# Phase rule for reactive solids under an inert carrier

I want the largest number of condensed phases that can share equilibrium with one reactive gas when temperature $T$ and total pressure $p$ are chosen freely and the gas contains an inert carrier. I derive the count from the equilibrium conditions themselves, so that the role of the carrier is visible.

## Premises and conventions

1. There is one ideal gas phase. All phases have the same $T$ and $p$, and surface and field energies are left out.
2. Each of the $N$ condensed phases is pure and has a fixed composition. The number of phases is $P=N+1$, with the gas included.
3. Every reaction allowed by element conservation is at equilibrium.
4. The carrier, here He, is a gas species by itself. It enters no other species and no condensed phase.
5. "Arbitrary $T$ and $p$" means that no reaction among condensed phases alone has zero reaction Gibbs energy at the chosen pair.

The formula matrix $A$ has one row per element and one column $a_j$ per species, condensed species included. Its rank is $C$. I delete dependent rows, so that $A$ keeps $C$ independent rows. Gibbs energies are per formula unit, and $p^\circ$ is the standard pressure.

## Step 1: equilibrium in terms of element potentials

At fixed $T$ and $p$, $dG=\sum_j\mu_j\,dn_j$. A reaction vector $\nu$ satisfies $A\nu=0$. All the species considered are present, so the reaction can run a little either way, and a minimum of $G$ requires

$$\sum_j\nu_j\mu_j=0\quad\text{for every }\nu\text{ with }A\nu=0 .$$

The vector $\mu$ is therefore orthogonal to the null space of $A$ and lies in its row space:

$$\mu_j=a_j\cdot\lambda .$$

The $C$ numbers $\lambda_i$ are unique because the rows are independent.

The condition is also sufficient. Let $n'$ be any other set of amounts with the same element totals, $An'=An$, and let primes mark its properties. Then $\sum_j n'_j\mu_j=\lambda\cdot An'=\lambda\cdot An=G$. The chemical potentials of the pure condensed phases do not depend on amounts, so

$$G'-G=\sum_j n'_j(\mu'_j-\mu_j)=k_BT\sum_{\text{gas}}n'_j\ln\frac{x'_j}{x_j}\ge 0 .$$

The inequality follows from $\ln t\le t-1$ with $t=x_j/x'_j$, since the mole fractions of each gas sum to one. A solution with positive amounts is thus a true minimum within the listed species.

## Step 2: one equation per phase

I set $y=\lambda/k_BT$ and $\gamma=g/k_BT$, where $g$ is the Gibbs energy of a pure condensed phase at $(T,p)$, or of a pure gas species at $(T,p^\circ)$. For a condensed phase $\alpha$,

$$a_\alpha\cdot y=\gamma_\alpha(T,p). \tag{1}$$

For a gas species, $\mu_j=g_j+k_BT\ln(x_jp/p^\circ)$, which gives

$$x_j=\frac{p^\circ}{p}\,e^{a_j\cdot y-\gamma_j},\qquad \sum_{\text{gas}}x_j=1. \tag{2}$$

The intensive state is described by $T$, $p$ and the $C$ components of $y$. These $C+2$ variables obey $P$ equations: $N$ of type (1) and the one sum in (2). If the equations are independent,

$$F=C+2-P .$$

If $r$ further composition constraints are imposed, independent of these equations and of each other, then $F=C+2-P-r$.

## Step 3: separating the carrier

The carrier's row of $A$ has its single nonzero entry in the carrier's column, and that column has no other entry. Removing both lowers the rank by exactly one:

$$C=C_r+1,$$

where $C_r$ is the rank for the reactive species, that is, the number of independent reactive components.

Let $B$ be the $C_r\times N$ matrix whose columns $b_\alpha$ are the reactive compositions of the condensed phases. Equations (1) become

$$B^{\mathsf T}y_r=\gamma(T,p), \tag{3}$$

and they do not contain $y_{\rm He}$.

## Step 4: the bound at arbitrary $T$ and $p$

Suppose that the columns of $B$ were dependent, $\sum_\alpha c_\alpha b_\alpha=0$ with some $c_\alpha\ne0$. Multiplying (3) by the $c_\alpha$ and adding gives

$$\sum_\alpha c_\alpha g_\alpha(T,p)=0 .$$

This is the equilibrium condition of a reaction among condensed phases alone, which premise 5 excludes. The columns are therefore independent. Since they are vectors with $C_r$ components,

$$\boxed{N\le C_r}$$

Next I check that the equations used in the count are independent. At fixed $T$ and $p$, I differentiate (1) and (2) with respect to $(y_r,y_{\rm He})$:

$$J=\begin{pmatrix}B^{\mathsf T}&0\\ \ast&x_{\rm He}\end{pmatrix}.$$

The lower right entry is $\partial x_{\rm He}/\partial y_{\rm He}=x_{\rm He}>0$. Hence $J$ has rank $N+1$, and by the implicit function theorem $C_r+1-(N+1)=C_r-N$ variables remain free. Freeing $T$ and $p$ adds two, which reproduces $F=C+2-P$. With $r$ extra constraints that raise the rank of $J$ by $r$, the same count gives $N\le C_r-r$.

## Step 5: when the bound is reached

For $N=C_r$, $B$ is square and invertible, so (3) fixes $y_r$ and with it every reactive partial pressure $p_j=p^\circ e^{a_j\cdot y-\gamma_j}$. Equation (2) then leaves

$$p_{\rm He}=p-p_r,\qquad p_r=\sum_{j\ne{\rm He}}p_j .$$

A solution with carrier present exists precisely when $p_r<p$. The bound therefore needs this inequality in order to be attained. Without the carrier, the same set of phases would require $p=p_r$, an additional relation between $p$ and $T$. The carrier takes up the difference and leaves $p$ free.

## Numerical illustration: Ti-N-Cl-H gas with TiN in He

I take a model system with gas species TiCl₄, N₂, H₂, Cl₂, HCl and He, and with the possible condensed phases Ti, TiN, TiCl₂ and TiH₂. The formula matrix has rank $C=5$, so $C_r=4$. With TiN as the sole condensed phase, $P=2$ and $F=5$; fixing $T$ and $p$ leaves 3 free variables. With all four condensed phases, $P=5$ and $F=2$, and fixing $T$ and $p$ leaves none.

To see this limiting case in numbers, I set $T=$ 900 K, $p=$ 2 × 10⁴ Pa and $p^\circ=$ 10⁵ Pa. The Gibbs energies of Ti, N₂, H₂ and Cl₂ are the zeros of the scale. The others are assumed parameters of the model, and those of the condensed phases are assumed independent of pressure:

| Species | Assumed $g$ (eV per formula unit) |
|---|---:|
| TiN | −2.6 |
| TiCl₂ | −3.9 |
| TiH₂ | −0.2 |
| HCl | −1.0 |
| TiCl₄ | −6.8 |

With the elements in the order Ti, N, Cl, H and the phases in the order Ti, TiN, TiCl₂, TiH₂,

$$B=\begin{pmatrix}1&1&1&1\\0&1&0&0\\0&0&2&0\\0&0&0&2\end{pmatrix},\qquad \det B=4 .$$

Equation (3) gives

$$y_{\rm Ti}=0,\quad y_{\rm N}=\gamma_{\rm TiN},\quad y_{\rm Cl}=\tfrac12\gamma_{\rm TiCl_2},\quad y_{\rm H}=\tfrac12\gamma_{\rm TiH_2}.$$

The partial pressures follow from $p_j=p^\circ e^{a_j\cdot y-\gamma_j}$, and that of He from the total:

| Gas species | Exponent $a_j\cdot y-\gamma_j$ | Partial pressure (Pa) |
|---|---|---:|
| N₂ | $2y_{\rm N}$ | 7.61 × 10⁻²⁵ |
| H₂ | $2y_{\rm H}$ | 7590 |
| Cl₂ | $2y_{\rm Cl}$ | 1.45 × 10⁻¹⁷ |
| HCl | $y_{\rm H}+y_{\rm Cl}-\gamma_{\rm HCl}$ | 0.132 |
| TiCl₄ | $y_{\rm Ti}+4y_{\rm Cl}-\gamma_{\rm TiCl_4}$ | 0.251 |
| He | from $p-p_r$ | 1.24 × 10⁴ |

The reactive pressures sum to $p_r=$ 7590 Pa, which is below $p$, so the four condensed phases coexist with the gas. If I double the total pressure at the same $T$, the reactive partial pressures stay fixed and the He pressure becomes 3.24 × 10⁴ Pa. Without He, these four phases would coexist with the gas at this temperature only at $p=p_r$.

Step 5 is illustrated by the plot of $p_{\rm He}$ and $p_r$ against the total pressure, with all four condensed phases present and $T$ held at 900 K. The reactive sum $p_r$ stays constant, while the He pressure rises from nearly zero at the left edge, just above $p=p_r$, and takes up all of the added pressure.

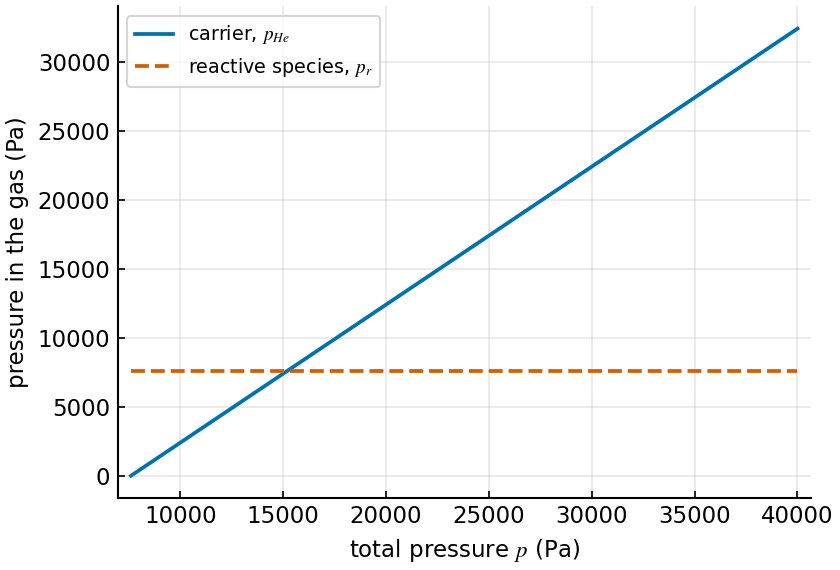

A fifth condensed phase, say of composition Ti₂N, would make the columns of $B$ dependent through Ti + TiN = Ti₂N. It would require $g_{\rm Ti_2N}=g_{\rm Ti}+g_{\rm TiN}$, the coincidence excluded by premise 5. In this model the limit at arbitrary $T$ and $p$ is thus four condensed phases, equal to the number of independent reactive components.